\subsection*{Premises}

\textbf{Student.} A gas curtain is supposed to keep precursor vapour inside a coating zone by blowing inert gas towards it. If all the gas in the curtain moves towards the coating zone, I do not see how any precursor gets out, or why the speed should matter.

\textbf{Lecturer.} The precursor is carried with the gas, but it also diffuses from where it is concentrated to where it is scarce, which here is against the flow. The speed decides the balance between the two. To calculate that balance, take a straight channel of length $L$ and constant cross-section $S$. The coordinate $x$ runs from the mouth at $x=0$, which opens into the coating zone, to the plane $x=L$, where the purge gas is fed. The purge flows towards decreasing $x$, so increasing $x$ means upstream.

Write $C$ for the molar concentration of precursor, $N$ for its flux and $N_B$ for the flux of purge gas. Fluxes are in moles per unit area and time, are measured in the frame of the reactor, and count as positive towards increasing $x$. There are six premises.

\begin{itemize}
\item[P1.] The gas is an ideal binary mixture at uniform, constant temperature $T$ and pressure $p$. Its total molar concentration is therefore the constant $c=p/(RT)$, with $R$ the gas constant.
\item[P2.] The two species interdiffuse according to the Maxwell--Stefan law, with a constant binary coefficient $D$ and with the composition gradient as the sole driving force.
\item[P3.] There is no reaction in the gas, and the side walls neither take up nor release either species.
\item[P4.] The flow is plug flow: composition and fluxes are uniform over each cross-section, and the fluxes lie along $x$. The total molar flow is constant in time and directed towards the mouth.
\item[P5.] The coating zone holds the concentration at the mouth at a fixed value $C_0$, with $0<C_0<c$.
\item[P6.] No precursor crosses the plane $x=L$.
\end{itemize}

We seek the steady concentration at $x=L$, and from it the purge velocity that gives a prescribed attenuation.

\subsection*{The flux and the balance}

\textbf{Student.} You have not assumed that the precursor is dilute. If it is heavy and plentiful, the two species move at different speeds, and ``the purge velocity'' could mean several things.

\textbf{Lecturer.} We fix the meaning by using the molar-average velocity,
\begin{equation}
v=\frac{N+N_B}{c}.
\label{eq:v}
\end{equation}
By P3 the total number of moles is conserved, so $\partial c/\partial t+\partial(cv)/\partial x=0$. By P1 the concentration $c$ is constant, which leaves $\partial v/\partial x=0$. The velocity is thus the same at every $x$, and by P4 it is constant in time and negative. We write $v=-U$ with $U>0$, and this $U$ is the purge velocity.

Now let $X=C/c$ be the mole fraction of precursor. For a binary ideal gas the Maxwell--Stefan law of P2 reads
\begin{equation}
-cD\,\frac{\partial X}{\partial x}=(1-X)N-XN_B .
\label{eq:ms}
\end{equation}
The left side is $-D\,\partial C/\partial x$, because $c$ is constant. The right side can be regrouped as $N-X(N+N_B)$, which by Eq.~\eqref{eq:v} is $N-Cv=N+UC$. Solving for $N$ gives
\begin{equation}
N=-UC-D\,\frac{\partial C}{\partial x}.
\label{eq:flux}
\end{equation}
The first term is convection towards the mouth. The second is diffusion, which points upstream wherever $C$ falls with increasing $x$. No step required $X$ to be small.

\textbf{Student.} That is one equation for two unknowns, $N$ and $C$.

\textbf{Lecturer.} The second is conservation of precursor. A slice between $x$ and $x+\Delta x$ holds $SC\,\Delta x$ moles. By P3 this amount changes through the flows across its two faces and in no other way, at the net rate $S[N(x)-N(x+\Delta x)]$. Divide by $S\,\Delta x$, let $\Delta x$ tend to zero, and insert Eq.~\eqref{eq:flux}:
\begin{equation}
\frac{\partial C}{\partial t}=-\frac{\partial N}{\partial x}
=U\frac{\partial C}{\partial x}+D\frac{\partial^2C}{\partial x^2}.
\label{eq:balance}
\end{equation}

\subsection*{The steady level}

\textbf{Student.} And now you will say that the flux vanishes because the state is steady. But a steady state can carry a steady leak.

\textbf{Lecturer.} It can, so the argument needs two steps. Steadiness makes the left side of Eq.~\eqref{eq:balance} zero, and hence $N$ has the same value at every $x$. Premise P6 then says that this value is zero at $x=L$, so it is zero throughout. Equation~\eqref{eq:flux} becomes
\begin{equation}
D\frac{dC}{dx}+UC=0 .
\label{eq:zero}
\end{equation}
Multiply by the integrating factor $e^{Ux/D}/D$. The left side turns into a derivative,
\begin{equation}
\frac{d}{dx}\left(Ce^{Ux/D}\right)=0 ,
\end{equation}
so the bracket is a constant, and P5 fixes that constant as $C_0$. The steady profile is
\begin{equation}
C_s(x)=C_0\,e^{-Ux/D}.
\label{eq:profile}
\end{equation}
It falls by a factor $e$ over each distance $\ell=D/U$. At the upstream end,
\begin{equation}
\frac{C_s(L)}{C_0}=\exp\left(-\frac{UL}{D}\right)=e^{-\mathrm{Pe}},
\qquad \mathrm{Pe}=\frac{UL}{D},
\label{eq:level}
\end{equation}
where the P\'eclet number $\mathrm{Pe}=L/\ell$ counts the decay lengths in the channel.

Define the attenuation as $A=C_0/C_s(L)$. Then $A=e^{\mathrm{Pe}}$, and taking the logarithm gives the velocity needed for a prescribed $A>1$:
\begin{equation}
U=\frac{D}{L}\,\ln A .
\label{eq:design}
\end{equation}
Equations~\eqref{eq:level} and \eqref{eq:design} hold in the steady state under P1 to P6.

\textbf{Student.} If the precursor flux is zero everywhere, nothing is diffusing upstream. How can there be any precursor at $x=L$?

\textbf{Lecturer.} What vanishes is the sum of two terms. Differentiating Eq.~\eqref{eq:profile} gives a diffusive flux $-D\,dC_s/dx=UC_s$, which is positive at every $x$, and convection returns the same amount, $-UC_s$. The precursor that stands in the channel entered before the steady state was reached. This balance also explains the exponential: convection removes precursor in proportion to $C$, so the gradient that offsets it must be proportional to $C$ as well.

\textbf{Student.} I would set a flow of purge gas, though, and your $U$ is an average over both species. How do I get from one to the other?

\textbf{Lecturer.} With $N=0$, Eq.~\eqref{eq:v} gives $N_B=-cU$. The molar feed rate $\dot n$ of purge gas and its volume flow $Q$ at the temperature and pressure of the channel are therefore
\begin{equation}
\dot n=cUS=\frac{pSD}{RTL}\,\ln A ,
\qquad Q=\frac{\dot n}{c}=US .
\label{eq:feed}
\end{equation}
So $U$ is the volume flow of the feed divided by the cross-section, and no molecular mass enters the conversion. Equation~\eqref{eq:design} shows that each further factor of ten in attenuation costs the same increment of velocity, $(D/L)\ln 10$, and that doubling the length halves the velocity needed. Conversely, halving $U$ at fixed $L$ and $D$ halves the exponent, and the attenuation drops from $A$ to $\sqrt{A}$.

\subsection*{The upstream boundary}

\textbf{Student.} I still distrust P6. The feed is pure purge gas, so I would have written $C(L)=0$, and then the attenuation is infinite at any speed.

\textbf{Lecturer.} A pure feed means that the feed brings no precursor in. That is a statement about a flux, and it does not stop precursor from arriving at $x=L$ from the other side. Let the channel end in a supply box with inert walls, whose inlet lets no precursor back and whose sole outlet is the channel. The amount of precursor in the box changes at the rate $SN(L)$. In a steady state that rate is zero, which is P6. To hold $C(L)$ at zero, something would have to remove each molecule that arrived.

\textbf{Student.} But the exit of a coater cannot be a closed box. The glass has to leave, and some of the gas can leave with it.

\textbf{Lecturer.} Then replace P6 by a removal law,
\begin{equation}
N(L)=\kappa\,C(L),\qquad \kappa\ge 0 .
\label{eq:sink}
\end{equation}
For example, if the box is well mixed at the concentration $C(L)$ and a volume flow $Q_{\mathrm{out}}$ leaves it outwards, its steady balance is $SN(L)=Q_{\mathrm{out}}C(L)$, so that $\kappa=Q_{\mathrm{out}}/S$. The velocity $U$ still refers to the flow through the channel. Premise P6 is the case $\kappa=0$, and your condition is the limit $\kappa\to\infty$.

The steady flux is again independent of $x$, but it need not be zero. The same integrating factor, applied to Eq.~\eqref{eq:flux}, gives
\begin{equation}
\frac{d}{dx}\left(Ce^{Ux/D}\right)=-\frac{N}{D}\,e^{Ux/D}.
\end{equation}
Integrate from $0$ to $x$ and use P5:
\begin{equation}
C(x)\,e^{Ux/D}=C_0-\frac{N}{U}\left(e^{Ux/D}-1\right).
\label{eq:general}
\end{equation}
Put $x=L$, insert Eq.~\eqref{eq:sink} and divide by $C(L)$. The attenuation with removal is
\begin{equation}
A_\kappa=\frac{C_0}{C(L)}
=e^{\mathrm{Pe}}+\frac{\kappa}{U}\left(e^{\mathrm{Pe}}-1\right).
\label{eq:Ak}
\end{equation}
The second term cannot be negative, so $A_\kappa\ge e^{\mathrm{Pe}}$. Of all these boundary conditions, zero flux leaves the highest concentration at $x=L$. A velocity chosen from Eq.~\eqref{eq:design} thus gives at least the attenuation $A$, whatever the value of $\kappa$.

\textbf{Student.} The concentration is lower because precursor is escaping. Is the escaping flux also cut by the factor $A$?

\textbf{Lecturer.} It has a factor of its own. For $\kappa>0$ the flux is $N=\kappa C_0/A_\kappa$, or
\begin{equation}
N=\frac{UC_0}{(U/\kappa)\,e^{\mathrm{Pe}}+e^{\mathrm{Pe}}-1}
<N_{\max}=\frac{UC_0}{e^{\mathrm{Pe}}-1}.
\label{eq:leak}
\end{equation}
It rises with $\kappa$ and tends to $N_{\max}$ as $\kappa\to\infty$. To see what the purge achieves, let $U\to0$ in $N_{\max}$. The denominator tends to $UL/D$, and the flux to the purely diffusive value $N_0=DC_0/L$. With $A=e^{\mathrm{Pe}}$ still denoting the zero-flux attenuation,
\begin{equation}
\frac{N_0}{N_{\max}}=\frac{e^{\mathrm{Pe}}-1}{\mathrm{Pe}}=\frac{A-1}{\ln A}.
\label{eq:ratio}
\end{equation}
Whenever $\ln A\ge1$, this factor is smaller than $A$. A limit on concentration is met with Eq.~\eqref{eq:design}, and a limit on the escaping flux with Eq.~\eqref{eq:leak}.

\subsection*{The approach to the steady state}

\textbf{Student.} All of this is steady. When the precursor is first switched on, the gradient at the mouth is far steeper than in your profile. Could a burst get through and exceed the steady level?

\textbf{Lecturer.} Return to P6, start from a channel free of precursor, and impose P5 from $t=0$ onwards. Write $C=r(x,t)\,C_s(x)$, so that $r$ is the fraction of the steady level reached. Since $dC_s/dx=-(U/D)C_s$, the convective term in Eq.~\eqref{eq:flux} cancels and $N=-DC_s\,\partial r/\partial x$. Inserting this into Eq.~\eqref{eq:balance} and dividing by $C_s$ gives
\begin{equation}
\frac{\partial r}{\partial t}=D\frac{\partial^2r}{\partial x^2}-U\frac{\partial r}{\partial x},
\qquad r(0,t)=1,\qquad \frac{\partial r}{\partial x}(L,t)=0 ,
\label{eq:r}
\end{equation}
with $r(x,0)=0$. This is a linear parabolic equation with constant coefficients and no source term. By the maximum principle, a bounded solution with zero gradient at one end stays between the extremes of its initial values and its values at the other end. Hence $0\le r\le1$, and the concentration nowhere exceeds its steady value.

\textbf{Student.} That bounds it from above. It does not show that the steady level is ever approached.

\textbf{Lecturer.} For that, substitute $1-r=e^{Ux/(2D)}\psi(x,t)$ into Eq.~\eqref{eq:r}. The terms in $\partial\psi/\partial x$ cancel, and those in $\psi$ add up to $U^2/(4D)-U^2/(2D)$, which leaves
\begin{equation}
\frac{\partial\psi}{\partial t}=D\frac{\partial^2\psi}{\partial x^2}-\frac{U^2}{4D}\,\psi .
\label{eq:psi}
\end{equation}
The boundary conditions become $\psi=0$ at $x=0$ and $\partial\psi/\partial x+U\psi/(2D)=0$ at $x=L$. The functions $\sin(qx/L)\,e^{-\lambda t}$ satisfy the first. They satisfy Eq.~\eqref{eq:psi} and the second if
\begin{equation}
\lambda=\frac{D}{L^2}\left(q^2+\frac{\mathrm{Pe}^2}{4}\right),
\qquad q\cos q+\frac{\mathrm{Pe}}{2}\sin q=0 .
\label{eq:modes}
\end{equation}
A linear function or a hyperbolic sine cannot replace the sine, because its value and slope at $x=L$ have the same sign and cannot cancel in the second condition. The spatial problem is a regular Sturm--Liouville problem, so the sines form a complete set and $\psi$ can be expanded in them. Every $\lambda$ is positive, so $\psi$ decays and $r$ tends to one.

The equation for $q$ is $\tan q=-2q/\mathrm{Pe}$. It has no root with $0<q\le\pi/2$. Between $\pi/2$ and $\pi$ the tangent rises from $-\infty$ to zero while the right side is negative and falling, so there is one root $q_1$ there. The slowest mode decays by a factor $e$ in the time
\begin{equation}
\tau=\frac{L^2}{D\left(q_1^2+\mathrm{Pe}^2/4\right)} .
\label{eq:tau}
\end{equation}

\subsection*{The role of plug flow}

\textbf{Student.} Then my remaining objection is P4. If the gas is slower near the walls, precursor can creep upstream there. Can I simply put the mean velocity into the exponent?

\textbf{Lecturer.} We can find the direction in which the exponent changes. Take a slit $0<y<H$, with molar-average velocity $-u(y)$ along $x$, and let $U$ be the mean of $u$ over the gap. With diffusion in both directions, the steady balance is
\begin{equation}
-u(y)\frac{\partial C}{\partial x}
=D\left(\frac{\partial^2C}{\partial x^2}+\frac{\partial^2C}{\partial y^2}\right),
\end{equation}
and P3 requires $\partial C/\partial y=0$ at both walls. Consider a solution that keeps its shape across the gap as it decays, $C=\phi(y)\,e^{-kx}$, with $\phi>0$ and $k>0$. With primes for derivatives in $y$, substitution gives
\begin{equation}
D\phi''+k\,(Dk-u)\,\phi=0 .
\label{eq:phi}
\end{equation}
Integrate across the gap. The first term drops out because $\phi'$ vanishes at the walls, so the integral of $(Dk-u)\phi$ is zero. The local flux along $x$ is $(Dk-u)\phi\,e^{-kx}$, so this solution carries no net flux and is the counterpart of Eq.~\eqref{eq:profile}.

Next divide Eq.~\eqref{eq:phi} by $\phi$ and average over the gap, writing $\langle\dots\rangle$ for the average. Integration by parts, with the same wall conditions, gives $\langle\phi''/\phi\rangle=\langle(\phi'/\phi)^2\rangle$. Therefore $D\langle(\phi'/\phi)^2\rangle+Dk^2-kU=0$, and
\begin{equation}
k=\frac{U}{D}-\frac{1}{k}\left\langle\left(\frac{\phi'}{\phi}\right)^2\right\rangle\le\frac{U}{D}.
\label{eq:bound}
\end{equation}
Equality requires a constant $\phi$, and Eq.~\eqref{eq:phi} then requires a uniform $u$. Among solutions of this form, plug flow gives the fastest decay for a given mean velocity. With any other velocity profile, such a solution needs a mean velocity above $(D/L)\ln A$ to fall by the factor $A$ over the length $L$.

\subsection*{Numerical illustration}

\textbf{Student.} What does the plug-flow result demand, then, for SnCl$_4$ confined by N$_2$ at the exit of a glass coater?

\textbf{Lecturer.} Model the exit as a slot between the glass and a roof, with length $L=5$~cm, height $H=5$~mm and width $w=3$~m, at $T=700$~K and $p=100$~kPa. Let the mole fraction of SnCl$_4$ at the mouth be $X_0=0.01$, and require $A=10000$, that is, a mole fraction of $1.00 \times 10^{-6}$ at the upstream end. We assume P1 to P6, so in this model the vapour does not react in the slot, and neither the glass nor the roof drags on the gas. For the diffusion coefficient we take an assumed value, $D=0.3$~cm$^2$/s. The results are those of this model.

The required P\'eclet number is $\ln A=9.21$, and Eq.~\eqref{eq:design} gives
\begin{equation}
U=\frac{D}{L}\ln A=5.53\ \mathrm{mm/s}.
\end{equation}
The decay length is $\ell=5.43$~mm. The cross-section is $S=wH=150$~cm$^2$ and the total concentration is $c=17.2$~mol/m$^3$. By Eq.~\eqref{eq:feed} the slot needs a nitrogen feed of $\dot n=0.00142$~mol/s, which is $Q=82.9$~cm$^3$/s at the slot's temperature and pressure. The first root in Eq.~\eqref{eq:modes} is $q_1=2.62$, so the slowest transient has the decay time $\tau=2.97$~s.

\textbf{Student.} And if the upstream end removes everything that reaches it?

\textbf{Lecturer.} At the same velocity, Eq.~\eqref{eq:leak} gives an escape rate $SN_{\max}=1.42 \times 10^{-9}$~mol/s, against $SN_0=1.55 \times 10^{-6}$~mol/s without purge. The curtain cuts that loss by a factor of $1090$, which is smaller than $A$, as Eq.~\eqref{eq:ratio} requires.

Equation~\eqref{eq:ratio} gives the escaping flux a reduction factor of its own, $N_0/N_{\max}$, which the figure compares with the zero-flux attenuation $A=e^{\mathrm{Pe}}$ as the purge velocity varies, for $L=5$~cm and the assumed $D=0.3$~cm$^2$/s. On the logarithmic scale $A$ is a straight line, which reaches the required 10000 at $U=5.53$~mm/s. The flux reduction lies below it, by a factor close to $\mathrm{Pe}$ once $A$ is large, so cutting the escaping flux by the same factor takes a faster purge.

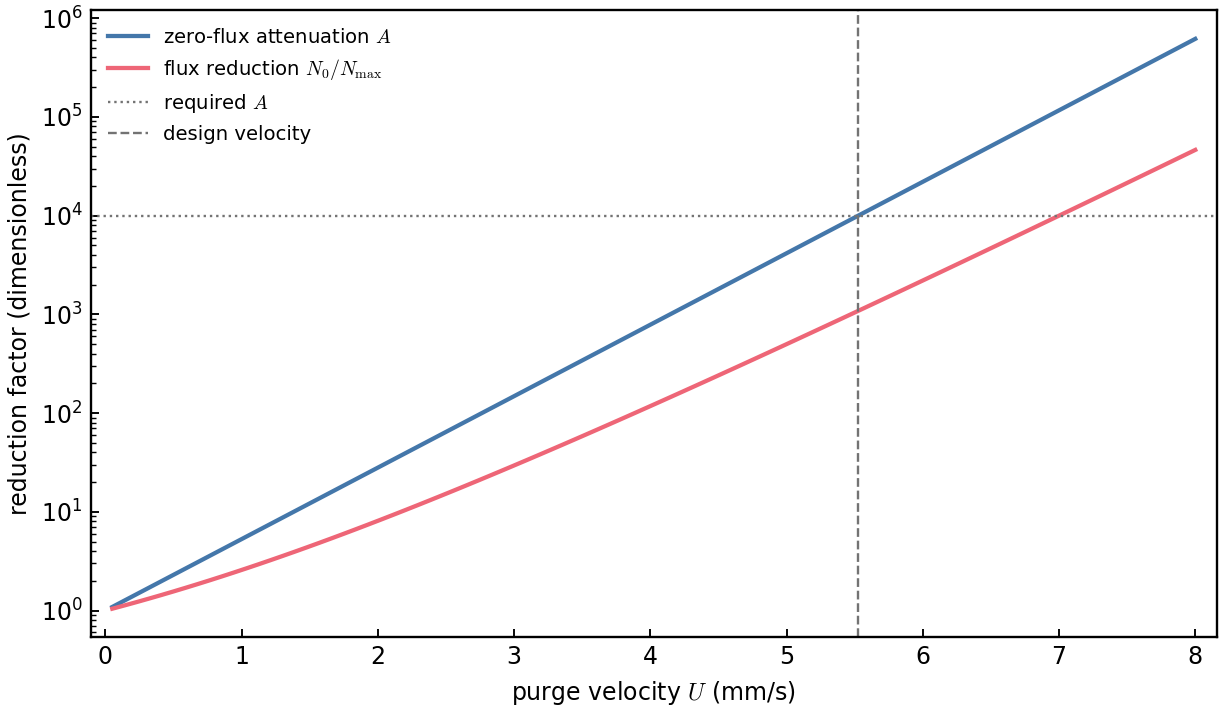

\textbf{Student.} The attenuation still rests on an assumed $D$, and $D$ sits in the exponent. Suppose it is twice as large.

\textbf{Lecturer.} Then the same flow gives half the P\'eclet number, and the zero-flux attenuation falls to $\sqrt{A}=100$. Since the required velocity is proportional to $D$, the full attenuation of $10000$ is restored by doubling the purge velocity to $11.1$~mm/s.